# λ-dependent quantum defects from the core quadrupole and the anisotropic polarisability

## Premises and conventions

I consider one Rydberg electron outside a linear ionic core, and I want its quantum defect as a function of the projection $\lambda$ of its orbital angular momentum on the core axis.

I work in atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in bohr ($a_0$), energies in hartree ($E_h$), quadrupole moments in $ea_0^2$ and polarisability volumes in $a_0^3$. Energies are measured from the ionisation limit. The electron has spherical coordinates $(r,\theta,\varphi)$, with the polar axis $z$ along the core axis, and $P_2$ without an argument means $P_2(\cos\theta)=(3\cos^2\theta-1)/2$.

By a complex I mean the $2l+1$ orbital states with the same $n$ and $l$. I take $\lambda$ as a signed integer from $-l$ to $l$, and I label the levels with $|\lambda|=0,1,2,3$ as Σ, Π, Δ, Φ. Throughout I abbreviate

$$L=l(l+1),\qquad 4L-3=(2l-1)(2l+3).$$

My premises are these.

1. **Fixed axial core.** The nuclei are fixed on the $z$ axis, so the core neither rotates nor vibrates. It is in a nondegenerate $^1\Sigma$ state of net charge $Z>0$, and its charge density is axially symmetric. I omit spin-dependent interactions.
2. **No penetration.** I omit exchange with the core electrons, and in the radial integrals I use at every $r>0$ the potential that holds outside the core. I take $l\ge1$.
3. **Truncated long-range interaction.** I keep the permanent multipoles of the core up to rank 2. I also keep the dipole induced by the electron's field at the origin, which follows that field linearly and adiabatically through the static polarisability. I omit higher multipoles and higher responses.
4. **First order within one complex.** I treat the non-Coulomb part of the potential to first order, with $n$ and $l$ held fixed.

## Step 1. The potential of the permanent charge distribution

Let $\rho(\mathbf r')$ be the charge density of the core, nuclei included. For a point outside it, I expand $1/|\mathbf r-\mathbf r'|$ in Legendre polynomials of the angle between $\mathbf r$ and $\mathbf r'$. By the addition theorem, the azimuthal average of the polynomial of rank $k$ is $P_k(\cos\theta)P_k(\cos\theta')$. The electrostatic potential through rank 2 is therefore

$$\phi(\mathbf r)=\frac Zr+\frac{d\cos\theta}{r^2}+\frac{Q_0P_2}{r^3},$$

with

$$d=\int\rho\,z'\,d^3r',\qquad Q_0=\int\rho\left[z'^2-\tfrac12\left(x'^2+y'^2\right)\right]d^3r'.$$

This fixes my convention for the quadrupole moment: it is positive for positive charge drawn out along the axis.

With fixed nuclei I am free to choose the origin on the axis. Moving it by $s$ replaces $z'$ with $z'-s$, so the dipole moment becomes $d-Zs$ and the quadrupole moment becomes $Q_0-2sd+Zs^2$. Since $Z\ne0$, I can choose $s=d/Z$, the centre of charge. There the dipole moment vanishes and the quadrupole moment is

$$Q=Q_0-\frac{d^2}{Z}.\tag{1}$$

I use this origin from now on, which lets me treat a heteronuclear core without a dipole term. The electron has charge $-1$, so its energy in the permanent field is $-\phi=-Z/r-QP_2/r^3$.

## Step 2. The polarisation energy

The electron produces at the origin the field $\mathbf F=\hat{\mathbf r}/r^2$. By axial symmetry the polarisability tensor of the core has one principal value $\alpha_\parallel$ along the axis and two equal values $\alpha_\perp$ across it. A linearly polarisable body in a field has the energy $-\tfrac12\mathbf F\cdot\boldsymbol\alpha\cdot\mathbf F$, which here is

$$V_{\rm pol}=-\frac{\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta}{2r^4}.$$

I define the mean polarisability and the anisotropy by

$$\alpha=\tfrac13\left(\alpha_\parallel+2\alpha_\perp\right),\qquad\gamma=\alpha_\parallel-\alpha_\perp.$$

Substituting $\cos^2\theta=(1+2P_2)/3$ and $\sin^2\theta=2(1-P_2)/3$ turns the numerator into $\alpha+\tfrac23\gamma P_2$. Together with Step 1, the potential energy of the electron is

$$V=-\frac Zr+U,\qquad U=-\frac{QP_2}{r^3}-\frac{\alpha}{2r^4}-\frac{\gamma}{3}\,\frac{P_2}{r^4}.\tag{2}$$

## Step 3. From an energy shift to a quantum defect

The unperturbed states are hydrogenic, $\psi=r^{-1}u_{nl}(r)Y_{l\lambda}(\theta,\varphi)$, with real $u_{nl}$ normalised by $\int_0^\infty u_{nl}^2\,dr=1$ and with energy $-Z^2/(2n^2)$.

Because $U$ does not depend on $\varphi$, its matrix elements between different values of $\lambda$ vanish. The matrix of $U$ within a complex is thus already diagonal, and the first-order shifts are its diagonal elements. Each term of $U$ is a radial function times an angular one, so

$$\delta E_\lambda=-Q\langle P_2\rangle\langle r^{-3}\rangle-\left(\frac\alpha2+\frac\gamma3\langle P_2\rangle\right)\langle r^{-4}\rangle.\tag{3}$$

I define the quantum defect $\mu_\lambda$ through the Rydberg formula and expand it:

$$E_\lambda=-\frac{Z^2}{2(n-\mu_\lambda)^2}=-\frac{Z^2}{2n^2}-\frac{Z^2\mu_\lambda}{n^3}+O(\mu_\lambda^2).$$

Comparing terms of first order in $U$ gives

$$\mu_\lambda=-\frac{n^3}{Z^2}\,\delta E_\lambda.\tag{4}$$

A positive defect means a level below the hydrogenic one. From here on $\mu_\lambda$ denotes this first-order defect, and it remains to find the three averages in (3).

## Step 4. The angular average

I start from the recurrence of the spherical harmonics,

$$\cos\theta\,Y_{l\lambda}=c_{l+1}Y_{l+1,\lambda}+c_lY_{l-1,\lambda},\qquad c_l^2=\frac{l^2-\lambda^2}{(2l-1)(2l+1)}.$$

The average of $\cos^2\theta$ is the squared norm of the left side. The two harmonics on the right are orthonormal, so

$$\langle\cos^2\theta\rangle=\frac{(l+1)^2-\lambda^2}{(2l+1)(2l+3)}+\frac{l^2-\lambda^2}{(2l-1)(2l+1)}.$$

Over the common denominator $(2l-1)(2l+1)(2l+3)$, the part of the numerator without $\lambda$ is

$$(l+1)^2(2l-1)+l^2(2l+3)=(2l+1)(2L-1),$$

and the part with $\lambda$ is $-2(2l+1)\lambda^2$. The factor $2l+1$ cancels and leaves $\langle\cos^2\theta\rangle=(2L-1-2\lambda^2)/(4L-3)$. Hence

$$\langle P_2\rangle=\frac{3(2L-1-2\lambda^2)-(4L-3)}{2(4L-3)}=\frac{l(l+1)-3\lambda^2}{(2l-1)(2l+3)}.\tag{5}$$

Applying the recurrence twice also shows that $P_2$ connects $l$ with $l$ and $l\pm2$ and with no other value, which I use in Step 7.

## Step 5. An identity for products of radial functions

With $\kappa=Z/n$, and primes for derivatives with respect to $r$, the radial equation is

$$u''=f\,u,\qquad f=\frac L{r^2}-\frac{2Z}r+\kappa^2.$$

Let $u$ and $v$ be two bound solutions with the same $n$ and with angular momenta $l$ and $\tilde l$, and write $\tilde L=\tilde l(\tilde l+1)$. I set $D=L-\tilde L$ and call $\bar f$ the mean of their two functions $f$, so that

$$u''=\left(\bar f+\frac D{2r^2}\right)u,\qquad v''=\left(\bar f-\frac D{2r^2}\right)v.$$

For the product $w=uv$ and the Wronskian $W=u'v-uv'$, these equations give

$$W'=\frac{D\,w}{r^2},\tag{6}$$

$$w''=2\bar fw+2u'v',\qquad (u'v')'=\bar fw'-\frac{D\,W}{2r^2}.$$

I differentiate the expression for $w''$ once more and eliminate $(u'v')'$:

$$w'''=4\bar fw'+2\bar f'w-\frac{D\,W}{r^2}.\tag{7}$$

At large $r$ both $w$ and $W$ decay exponentially. At the origin $w$ goes as $r^{l+\tilde l+2}$, and $W$ vanishes at least as fast as $r^{l+\tilde l+1}$. These limits decide the boundary terms in the next two steps.

## Step 6. The radial averages

**The average of $r^{-2}$.** The radial Hamiltonian

$$H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr$$

has the eigenvalues $-Z^2/[2(n_r+l+1)^2]$, where $n_r$ counts the radial nodes and $n=n_r+l+1$. The termination of the power series that yields this spectrum does not require an integer $l$, so I may differentiate with respect to $l$ at fixed $n_r$. The Hellmann–Feynman theorem gives $(l+\tfrac12)\langle r^{-2}\rangle=Z^2/n^3$, that is,

$$\langle r^{-2}\rangle=\frac{Z^2}{n^3\left(l+\frac12\right)}.\tag{8}$$

**A recurrence for the other powers.** In (7) I put $v=u$, so that $D=0$, $\bar f=f$ and $w=u^2$. I multiply by $r^k$ and integrate by parts from zero to infinity. The boundary terms at the origin go as $r^{k+2l}$ and vanish for $k+2l>0$. The result is

$$k(k-1)(k-2)\langle r^{k-3}\rangle=4k\langle r^{k-1}f\rangle+2\langle r^kf'\rangle.$$

Inserting $f$ and $f'=-2L/r^3+2Z/r^2$, and collecting equal powers, I obtain Kramers' relation in the form

$$(k-1)\left[4L-k(k-2)\right]\langle r^{k-3}\rangle=4(2k-1)Z\langle r^{k-2}\rangle-4k\kappa^2\langle r^{k-1}\rangle.\tag{9}$$

I need $k=0$ and $k=-1$. Both satisfy $k+2l>0$ for $l\ge1$, as taken in premise 2.

**The average of $r^{-3}$.** For $k=0$, (9) reduces to $L\langle r^{-3}\rangle=Z\langle r^{-2}\rangle$. With (8),

$$\langle r^{-3}\rangle=\frac{Z^3}{n^3L\left(l+\frac12\right)}.\tag{10}$$

**The average of $r^{-4}$.** For $k=-1$, (9) becomes

$$(4L-3)\langle r^{-4}\rangle=6Z\langle r^{-3}\rangle-2\kappa^2\langle r^{-2}\rangle.$$

By (8) and (10), the right side is $2Z^4(3/L-1/n^2)/[n^3(l+\tfrac12)]$. Therefore

$$\langle r^{-4}\rangle=\frac{2Z^4\left(3-L/n^2\right)}{n^3L\left(l+\frac12\right)(4L-3)}.\tag{11}$$

## Step 7. What holding l fixed discards

All values of $l$ in a hydrogenic shell are degenerate, so I have to identify the elements of $U$ within the shell that premise 4 drops. The term in $\alpha$ is spherically symmetric and cannot connect different $l$. By Step 4, the two $P_2$ terms can connect angular momenta that differ by 2.

For two such states I define $I_j=\int_0^\infty uv\,r^{-j}\,dr$. Integrating (6) over all $r$ gives $D\,I_2=0$, because $W$ vanishes at both ends. Since $D\ne0$, it follows that $I_2=0$.

Next I integrate (7) over all $r$. All boundary terms vanish, because $l+\tilde l>0$, and the left side gives zero. The first two terms on the right give

$$-2\int_0^\infty\bar f'w\,dr=2(L+\tilde L)I_3-4ZI_2.$$

For the last term, one integration by parts and (6) give

$$\int_0^\infty\frac W{r^2}\,dr=\int_0^\infty\frac{W'}r\,dr=D\,I_3.$$

Adding the pieces, I find

$$\left[2(L+\tilde L)-D^2\right]I_3=4ZI_2=0.$$

If $l$ is the smaller of the two angular momenta and $\tilde l=l+2$, the bracket equals $-12(l+1)(l+2)$, which is not zero. Hence $I_3=0$.

The quadrupole term thus has no element between different $l$ of the same shell, and its diagonal elements are its first-order shifts even when the whole shell is admitted. Within the shell, premise 4 discards the elements of the $\gamma$ term between $l$ and $l\pm2$ and nothing else.

## Step 8. The quantum defect

I insert (10) and (11) into (3) and convert to a defect with (4). The common factor $n^{-3}$ cancels, and the defect separates into three parts:

$$\boxed{\mu_\lambda=\mu_\alpha+\mu_Q+\mu_\gamma}\tag{12}$$

$$\mu_\alpha=\frac{Z^2\alpha\left(3-L/n^2\right)}{L\left(l+\frac12\right)(4L-3)},$$

$$\mu_Q=\frac{ZQ\,\langle P_2\rangle}{l\left(l+\frac12\right)(l+1)},$$

$$\mu_\gamma=\frac{2Z^2\gamma\,\langle P_2\rangle\left(3-L/n^2\right)}{3L\left(l+\frac12\right)(4L-3)}.$$

Here $\langle P_2\rangle$ is given by (5), and $Q$ refers to the centre of charge as in (1). The result holds under premises 1 to 4: a fixed axial $^1\Sigma$ core, a nonpenetrating electron with $l\ge1$, the potential (2), and first order at fixed $n$ and $l$.

The quadrupole part does not depend on $n$, whereas both polarisation parts are linear in $1/n^2$. Since $l\le n-1$ implies $L<n^2$, the factor $3-L/n^2$ is positive, and $\mu_\alpha$ is positive for positive $\alpha$.

The parts $\mu_Q$ and $\mu_\gamma$ share the factor $\langle P_2\rangle$, so I can combine them in an effective quadrupole moment:

$$\mu_\lambda=\mu_\alpha+\frac{ZQ_{\rm eff}\langle P_2\rangle}{L\left(l+\frac12\right)},\qquad Q_{\rm eff}(n)=Q+\frac{2Z\gamma}{3}\,\frac{3-L/n^2}{4L-3}.\tag{13}$$

## Step 9. Consequences for the complex

**The mean defect.** The sum of squares over the components is

$$\sum_{\lambda=-l}^{l}\lambda^2=\tfrac13\,l(l+1)(2l+1).$$

The numerator of (5) therefore sums to $(2l+1)L-(2l+1)L=0$, and both $P_2$ terms average to zero over the $2l+1$ components. Because (5) is even in $\lambda$, the levels with $\lambda\ne0$ are doubly degenerate, and the mean takes the form

$$\frac{1}{2l+1}\left(\mu_0+2\sum_{\lambda=1}^{l}\mu_\lambda\right)=\mu_\alpha.\tag{14}$$

By (4), the centre of gravity of the first-order levels is shifted by $-Z^2\mu_\alpha/n^3$. It depends on $\alpha$ and is independent of $Q$ and $\gamma$.

**The splitting.** The whole dependence on $\lambda$ comes from the term $-3\lambda^2$ in (5). Equations (4) and (13) then give

$$E_\lambda-E_0=C\lambda^2,\qquad C=\frac{3Z^3Q_{\rm eff}(n)}{n^3L\left(l+\frac12\right)(4L-3)},\tag{15}$$

where $E_0$ is the energy of the Σ level. The interval from $|\lambda|$ to $|\lambda|+1$ is $(2|\lambda|+1)C$, so successive intervals stand in the ratio $1:3:5:\dots$ For $Q_{\rm eff}>0$ the Σ level is the lowest of the complex, and for $Q_{\rm eff}<0$ it is the highest.

**Separating $Q$ from $\gamma$.** By (14) and (15), the levels of one complex determine two quantities, $\alpha$ and $Q_{\rm eff}$. They cannot separate $Q$ from $\gamma$. Two members $n_1$ and $n_2$ of the same series can, because (13) gives

$$Q_{\rm eff}(n_2)-Q_{\rm eff}(n_1)=\frac{2Z\gamma L}{3(4L-3)}\left(\frac1{n_1^2}-\frac1{n_2^2}\right).\tag{16}$$

This difference fixes $\gamma$, and (13) then fixes $Q$.

## Numerical illustration: a model of the nf complexes of NO

For an $nf$ electron on NO$^+$ I set $Z=1$ and $l=3$, and I take the core to satisfy premise 1. Then $L=12$, $L(l+\tfrac12)=42$ and $4L-3=45$, and (5) becomes $\langle P_2\rangle=(4-\lambda^2)/15$. With $x_n=1-4/n^2$, equations (13) and (15) reduce to

$$\mu_\lambda=\frac{\alpha x_n+(4-\lambda^2)\,Q_{\rm eff}}{630},\qquad Q_{\rm eff}=Q+\frac{2\gamma x_n}{45},\qquad C=\frac{Q_{\rm eff}}{630\,n^3}.\tag{17}$$

The factor $4-\lambda^2$ vanishes at $|\lambda|=2$. The Δ level of an f complex therefore lies at the centre of gravity, whatever the values of $Q$ and $\gamma$.

I assume the round model parameters $Q$ = 0.8 $ea_0^2$ about the centre of charge, $\alpha$ = 8 $a_0^3$ and $\gamma$ = 4 $a_0^3$. The numbers that follow belong to this model and are not measured properties of NO.

For $n$ = 4, equation (17) gives $\mu_\alpha$ = 0.00952 and $Q_{\rm eff}$ = 0.933 $ea_0^2$. The table lists the anisotropic parts, the total defect, and the shift from the hydrogenic level according to (4), expressed as a wavenumber.

| Level | Weight | $\langle P_2\rangle$ | $\mu_Q$ | $\mu_\gamma$ | $\mu_\lambda$ | $\delta E_\lambda/hc$ (cm⁻¹) |
|---|---|---|---|---|---|---|
| Σ | 1 | 4/15 | 0.00508 | 0.00085 | 0.01545 | -52.98 |
| Π | 2 | 1/5 | 0.00381 | 0.00063 | 0.01397 | -47.90 |
| Δ | 2 | 0 | 0 | 0 | 0.00952 | -32.66 |
| Φ | 2 | −1/3 | -0.00635 | -0.00106 | 0.00212 | -7.26 |

The weighted mean of the defects over the seven components is 0.00952, equal to $\mu_\alpha$ as (14) requires. Since $Q_{\rm eff}$ is positive, the energies rise in the order Σ, Π, Δ, Φ. The three intervals are 5.08, 15.2 and 25.4 cm⁻¹, and the complex spans $9C/hc$ = 45.7 cm⁻¹. The permanent quadrupole supplies 85.7 % of this splitting and the anisotropic polarisability supplies the remaining 14.3 %.

The plot below shows the four level shifts of the f complex with $n$ = 4 as functions of $Q$, with $\alpha$ = 8 $a_0^3$ and $\gamma$ = 4 $a_0^3$ held fixed. The Δ level stays at the centre of gravity, -32.66 cm⁻¹, while the other levels fan out linearly with intervals in the ratio $1:3:5$. The four levels meet and reverse their order at $Q$ = −0.133 $ea_0^2$, where the quadrupole cancels the anisotropic polarisability and $Q_{\rm eff}$ vanishes.

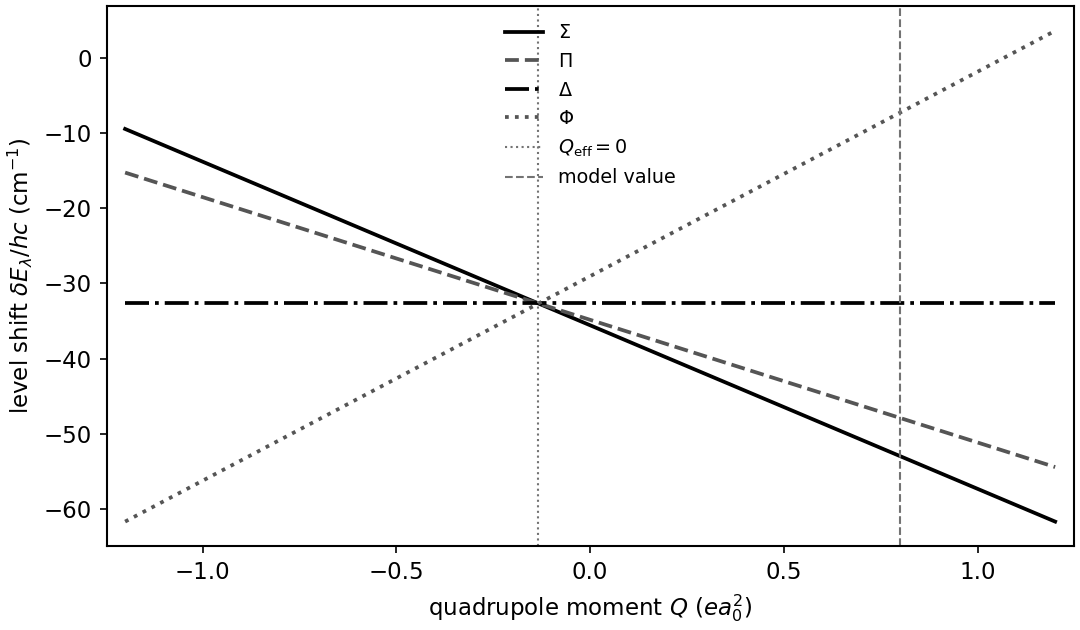

For the next member of the series, $n$ = 5, the same formulas give $\mu_\alpha$ = 0.01067, $Q_{\rm eff}$ = 0.949 $ea_0^2$ and a span of 23.8 cm⁻¹. Between the two complexes the scaled splitting $n^3C$ rises by 1.71 %, and by (16) this rise is due entirely to the anisotropy $\gamma$ of the model core.